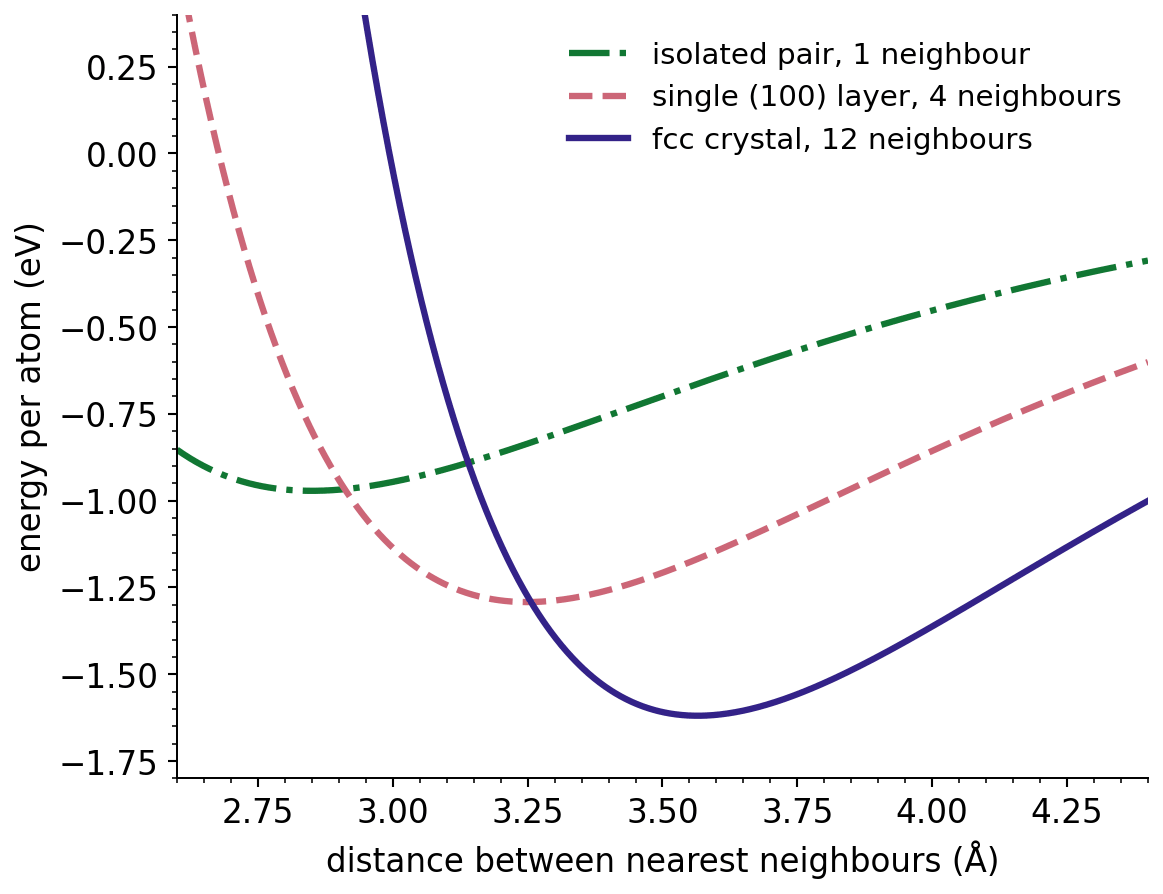

**1. If the distance between neighbours is imposed, which arrangement has the lowest energy per atom?**

Follow the lowest line from left to right. The pair leads first, then the single layer takes over at about 2.9 Å, and finally the crystal. Each arrangement is therefore best somewhere. The curves come from a model potential for a metal with parameters close to those of lead, counting nearest neighbours only.

**2. If each arrangement may choose its own distance, which one wins?**

Per atom, the crystal wins: its minimum is the deepest, near −1.62 eV. Per bond, the order reverses. Each bond is shared by two atoms, so a crystal atom owns six bonds and an atom in the pair owns half a bond. That gives $1.62/6 \approx 0.27$ eV per bond in the crystal, against $0.97/0.5 \approx 1.9$ eV in the pair. The crystal wins by having many weak bonds, the pair has one strong one.

**3. Could bonds that simply add up produce these changes of leader?**

No. If every neighbour contributed the same function of distance, the three curves would be one curve multiplied by 1, 4 and 12. Their minima would sit at one common distance, and they could cross only at zero energy. Here the minima move outwards as neighbours are added, and the curves cross well below zero.

In the model, repulsion grows in proportion to the number of neighbours $Z$, but bonding only as $\sqrt{Z}$. Crowding thus costs more than it returns at short distances, and pays at longer ones.

**4. The crystal overtakes the layer almost exactly at the layer's own minimum. Does the model require this?**

Let $R$ be the repulsion energy and $B$ the size of the bonding energy, both per atom in the layer. At the same distance, the crystal has three times as many neighbours, hence $3R$ and $\sqrt{3}\,B$. The two energies are equal when

$$3R-\sqrt{3}\,B=R-B \quad\Rightarrow\quad \frac{R}{B}=\frac{\sqrt{3}-1}{2}\approx 0.366.$$

The minimum obeys a different condition, a balance of forces. Repulsion decays with distance at a rate $p=9.66$ and bonding at $q=3.58$ (both in the same reduced units), so balance needs $R/B=q/p\approx 0.371$. The two ratios nearly agree, but nothing forces them to: other decay rates would separate the points.

The pair and the layer provide a test. With $R$ and $B$ now belonging to the pair, $4R-2B=R-B$ gives $R/B=1/3$, further below 0.371. Since $R/B$ falls with distance, this crossing should lie more clearly to the right of the pair's minimum. Compare the two places on the figure: it does.

Timing: the run behind this needed 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
